APPARENT ACTIVATION ENERGY OF A STORAGE NODE WITH PARALLEL LEAKS

Premises and conventions

A storage node loses its charge through n parallel leakage paths. Path i carries the current

Iᵢ = Aᵢ exp(−Eᵢ/kT),

where T is the absolute temperature and k is Boltzmann's constant. The prefactors Aᵢ are positive, and neither Aᵢ nor Eᵢ depends on temperature. Every current discharges the node, so all Iᵢ have the same sign, counted as positive.

The working variable is β = 1/(kT), with the unit 1/eV. Heating lowers β and cooling raises it. The symbol ln is the natural logarithm; a current or a time inside it is divided by a fixed reference value of the same unit, which drops out of every derivative. Sums run over all paths. The total current and the current shares are

I = Σ Iᵢ and wᵢ = Iᵢ/I, so that Σ wᵢ = 1.

The apparent activation energy is defined by the local slope of the Arrhenius plot:

Eₐ = −d ln I/dβ.

The retention time t is the time in which the node voltage falls by a fixed amount ΔV. The node capacitance C is constant, and the currents are taken as independent of the node voltage during this fall.

Problem 1. From leakage to retention time

Express t through I, and show how Eₐ is read from a plot of ln t. How do the retention times of the separate paths combine?

Solution. The charge lost by the time of failure is CΔV. The current is constant during the fall, so this charge equals I t, and

t = CΔV/I.

Taking the logarithm gives ln t = ln(CΔV) − ln I. The first term does not depend on temperature, hence

d ln t/dβ = −d ln I/dβ = Eₐ.

The plot of ln t against β therefore has the slope +Eₐ, and the plot of ln I has the slope −Eₐ. If the horizontal axis is 1/T instead of β, both slopes are divided by k.

Let tᵢ = CΔV/Iᵢ be the retention time with path i alone. Dividing I = Σ Iᵢ by CΔV gives

1/t = Σ 1/tᵢ.

Rates of loss add; retention times do not.

Problem 2. The apparent energy is a weighted mean

Express Eₐ through the energies Eᵢ and the shares wᵢ. Between which limits does it lie?

Solution. Each path obeys Iᵢ = Aᵢ exp(−Eᵢβ), so dIᵢ/dβ = −EᵢIᵢ. Summing over the paths,

dI/dβ = −Σ EᵢIᵢ.

Since d ln I/dβ = (1/I) dI/dβ, the definition of Eₐ gives

Eₐ = Σ EᵢIᵢ/I = Σ wᵢEᵢ.

The weights are the currents at the temperature in question, not the prefactors. They are positive and add up to 1, so Eₐ lies between the smallest and the largest Eᵢ.

Two paths with equal currents show what this means for a fitted energy. Their shares are both 1/2, and Eₐ = (E₁ + E₂)/2. If E₁ and E₂ differ, no path has this energy. A slope read from the plot thus does not by itself identify a mechanism.

Problem 3. The derivative is minus the weighted variance

The shares change with temperature, and Eₐ changes with them. Find dEₐ/dβ.

Solution. First differentiate one share, wᵢ = Iᵢ/I, by the quotient rule:

dwᵢ/dβ = (dIᵢ/dβ)/I − (Iᵢ/I)(dI/dβ)/I.

The first term is −Eᵢwᵢ. In the second, (dI/dβ)/I = −Eₐ. Together,

dwᵢ/dβ = wᵢ(Eₐ − Eᵢ).

On cooling, a path with an energy below the mean gains share and a path with an energy above it loses share. The energies Eᵢ are constants, so

dEₐ/dβ = Σ Eᵢ dwᵢ/dβ = Eₐ Σ wᵢEᵢ − Σ wᵢEᵢ² = Eₐ² − Σ wᵢEᵢ².

Now define the current-weighted variance

V = Σ wᵢ(Eᵢ − Eₐ)².

Expanding the square gives V = Σ wᵢEᵢ² − 2Eₐ Σ wᵢEᵢ + Eₐ² = Σ wᵢEᵢ² − Eₐ². Therefore

dEₐ/dβ = −V.

Because Eₐ = −d ln I/dβ, the same result reads

d² ln I/dβ² = V.

V is a sum of squares with positive weights, so V ≥ 0. It vanishes if all Eᵢ are equal, and is positive otherwise.

Problem 4. Which way the plots bend

Translate the result into a statement about heating and into the curvature of the two Arrhenius plots. What happens if one path charges the node instead of discharging it?

Solution. From β = 1/(kT) follows dβ/dT = −1/(kT²). The chain rule gives

dEₐ/dT = (−V)(−1/(kT²)) = V/(kT²) ≥ 0.

The apparent energy never falls on heating. With at least two different energies it rises.

On the usual axis x = 1/T, β = x/k, and each derivative with respect to x brings a factor 1/k:

d² ln I/dx² = V/k²,
d² ln t/dx² = −V/k².

The leakage plot is convex and the retention plot is concave. Both statements express the same inequality V ≥ 0, since ln t and −ln I differ by a constant.

The common sign of the currents is essential. Take two paths and let I₂ be negative while the total I stays positive. The steps of Problems 2 and 3 used I > 0 but not the signs of the separate currents, so dEₐ/dβ = −V still holds with w₁ + w₂ = 1. For two paths, E₁ − Eₐ = −w₂(E₂ − E₁) and E₂ − Eₐ = w₁(E₂ − E₁), which gives

V = w₁w₂²(E₂ − E₁)² + w₂w₁²(E₂ − E₁)² = w₁w₂(E₂ − E₁)².

With w₂ negative and w₁ positive, V is negative for E₁ ≠ E₂. The leakage plot is then concave, and Eₐ falls on heating. V has lost its meaning as a variance because one weight is negative. From here on, all currents again discharge the node.

Problem 5. What extrapolation does to the retention time

The current I₀ and the apparent energy Eₐ₀ are known at β₀. A straight line in the Arrhenius plot carries them to another value β = β₀ + δ. Compare the extrapolated retention time with the one that follows from all paths. Then replace the local slope by the slope between two temperatures.

Solution. Let wᵢ₀ be the shares at β₀. Each path changes by the factor exp(−Eᵢδ), so

I = I₀ Σ wᵢ₀ exp(−Eᵢδ).

The straight line gives I₀ exp(−Eₐ₀δ). Retention time is inversely proportional to current, so the extrapolated time exceeds the time from all paths by the factor

R = t(line)/t = Σ wᵢ₀ exp[−(Eᵢ − Eₐ₀)δ].

The inequality exp(y) ≥ 1 + y, applied to every term, yields

R ≥ Σ wᵢ₀ − δ Σ wᵢ₀(Eᵢ − Eₐ₀) = 1 − 0 = 1.

The straight line never gives too short a retention time, whether it runs towards lower or higher temperature. With different energies and δ ≠ 0 it gives too long a time.

Now let the slope come from two temperatures, the hotter one at βₕ and the cooler one at β₀, with βₕ < β₀:

S = [ln t(β₀) − ln t(βₕ)]/(β₀ − βₕ).

Since d ln t/dβ = Eₐ, the numerator is the integral of Eₐ from βₕ to β₀. S is thus the average of Eₐ over this interval of β. By Problem 3, Eₐ does not increase with β, so its average over the interval is at least its value at the cool end: S ≥ Eₐ₀.

For an extrapolation to still lower temperature, δ > 0, and

t₀ exp(Sδ) ≥ t₀ exp(Eₐ₀δ) ≥ t.

The two-temperature slope errs in the same direction as the local slope at β₀, and by at least as much.

Problem 6. Two paths in closed form

Let path 1 have the lower energy E₁ and path 2 the higher energy E₂, with D = E₂ − E₁ > 0. Find where the currents cross, how Eₐ varies around the crossing, and how wide the transition is.

Solution. The ratio of the currents is I₁/I₂ = (A₁/A₂) exp(Dβ). It equals 1 at

βₓ = ln(A₂/A₁)/D,

which is a positive temperature if A₂ > A₁. With this abbreviation I₁/I₂ = exp[D(β − βₓ)], and the shares are

w₂ = 1/(1 + exp[D(β − βₓ)]), w₁ = 1 − w₂.

The weighted mean becomes

Eₐ = E₁ + D w₂.

Solved for the share, w₂ = (Eₐ − E₁)/D: if both energies are known, a measured local slope gives the mix of currents.

The variance from Problem 4 is V = D²w₁w₂. Because w₁w₂ = 1/4 − (w₂ − 1/2)², it has its maximum D²/4 where the currents are equal. The Arrhenius plot in β bends most strongly at the crossing.

If the currents are known at one temperature, the prefactors are not needed. From I₁/I₂ at β₀,

βₓ = β₀ − ln(I₁/I₂)/D.

For the width, ask where one path carries nine times the current of the other. This requires D(β − βₓ) = ±ln 9, hence

β = βₓ ± (ln 9)/D.

At the upper sign, the cool end, path 2 carries one tenth of the total; at the lower sign, the hot end, it carries nine tenths. The distance between the two ends is 2(ln 9)/D, so a smaller energy difference spreads the transition over a wider range of β.

Problem 7. Generation and diffusion near 125 °C

A model DRAM cell has a generation current with the assumed energy E₁ = 0.6 eV and a diffusion current with the assumed energy E₂ = 1.1 eV. At 125 °C the assumed currents are I₁ = 6 × 10⁻¹⁵ A and I₂ = 4 × 10⁻¹⁵ A. The assumed node capacitance is C = 10⁻¹⁴ F, and the assumed tolerable voltage loss is ΔV = 0.2 V. Absolute temperatures follow from Celsius readings by adding 273.15 K.

(a) Find Eₐ at 125 °C and its change per kelvin.
(b) Locate the crossing and the transition range.
(c) Find the retention time at 85 °C, and compare it with straight-line extrapolations from 125 °C.

Solution (a). The total current is 1.00 × 10⁻¹⁴ A, and the shares are w₁ = 0.600 and w₂ = 0.400. The weighted mean is

Eₐ = w₁E₁ + w₂E₂ = 0.800 eV.

The variance is V = w₁w₂D² = 0.0600 eV². With T = 398.15 K,

dEₐ/dT = V/(kT²) = 4.39 meV/K.

The sign is positive: heating raises the share of diffusion, the path with the higher energy.

Solution (b). At 125 °C, β₀ = 29.15 1/eV. The crossing lies at

βₓ = β₀ − ln(I₁/I₂)/D = 28.34 1/eV,

which corresponds to 136.4 °C. Generation is the larger current below this temperature and diffusion above it. At the crossing, Eₐ = (E₁ + E₂)/2 = 0.850 eV.

The limits βₓ ± (ln 9)/D correspond to 81.4 °C and 211.6 °C. Between them each path carries more than one tenth of the leakage. All three test temperatures used here, 85 °C, 125 °C and 145 °C, lie inside this range, so neither path alone describes the model cell there.

Solution (c). Each current is carried from 125 °C to the other temperatures with its own energy, Iᵢ(β) = Iᵢ(β₀) exp[−Eᵢ(β − β₀)]. The currents are then added, and t = CΔV/I.

At 85 °C: I₁ = 8.51 × 10⁻¹⁶ A, I₂ = 1.11 × 10⁻¹⁶ A, Eₐ = 0.658 eV, t = 2.08 s.
At 125 °C: I₁ = 6 × 10⁻¹⁵ A, I₂ = 4 × 10⁻¹⁵ A, Eₐ = 0.800 eV, t = 0.200 s.
At 145 °C: I₁ = 1.38 × 10⁻¹⁴ A, I₂ = 1.85 × 10⁻¹⁴ A, Eₐ = 0.886 eV, t = 0.0618 s.

Eₐ rises from line to line, as V > 0 demands.

The first extrapolation uses the local slope at 125 °C. The step to 85 °C is δ = 3.26 1/eV, and

t(line) = t₀ exp(Eₐ₀δ) = 2.70 s.

This is too long by the factor R = 1.30. The sum over paths in Problem 5 gives the same factor:

R = w₁ exp[−(E₁ − Eₐ₀)δ] + w₂ exp[−(E₂ − Eₐ₀)δ] = 1.30.

The second extrapolation uses the retention times at 145 °C and 125 °C. Their slope is

S = ln(t₀/tₕ)/(β₀ − βₕ) = 0.843 eV,

which lies between the local values of Eₐ at the two temperatures, as an average must. Carried on to 85 °C, it gives

t₀ exp(Sδ) = 3.11 s,

too long by the factor 1.50. The hotter pair of readings contains more diffusion current, and its steeper slope promises a gain on cooling that the generation current does not deliver.

The retention time t is plotted on a logarithmic scale against β for the model cell, with C = 10⁻¹⁴ F, ΔV = 0.2 V and the energies and currents assumed above; the points mark, from left to right, 145 °C, 125 °C and 85 °C. On the cool side of 125 °C both straight lines run above the curve for both paths, the one with the slope S farther than the one with the local slope, and the gaps widen on cooling.

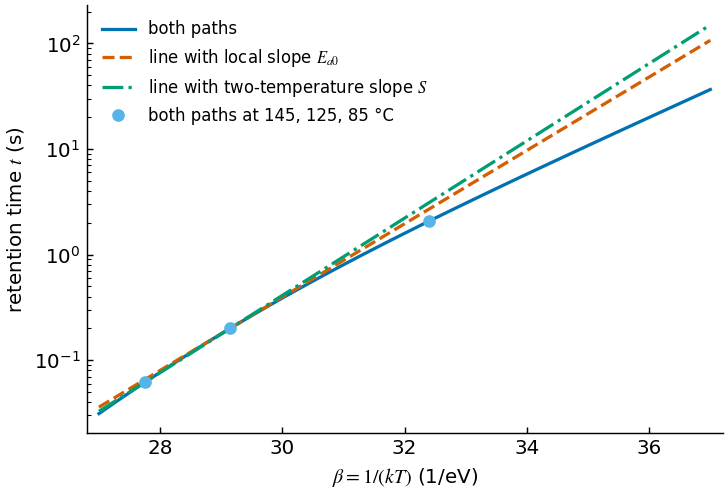

The remedy within the model is to separate the paths before extrapolating. The local slope at 125 °C gives w₂ = (Eₐ₀ − E₁)/D = 0.400, the total current then gives I₁ and I₂, and each is carried to the target temperature with its own energy. Their sum restores the retention time of 2.08 s at 85 °C.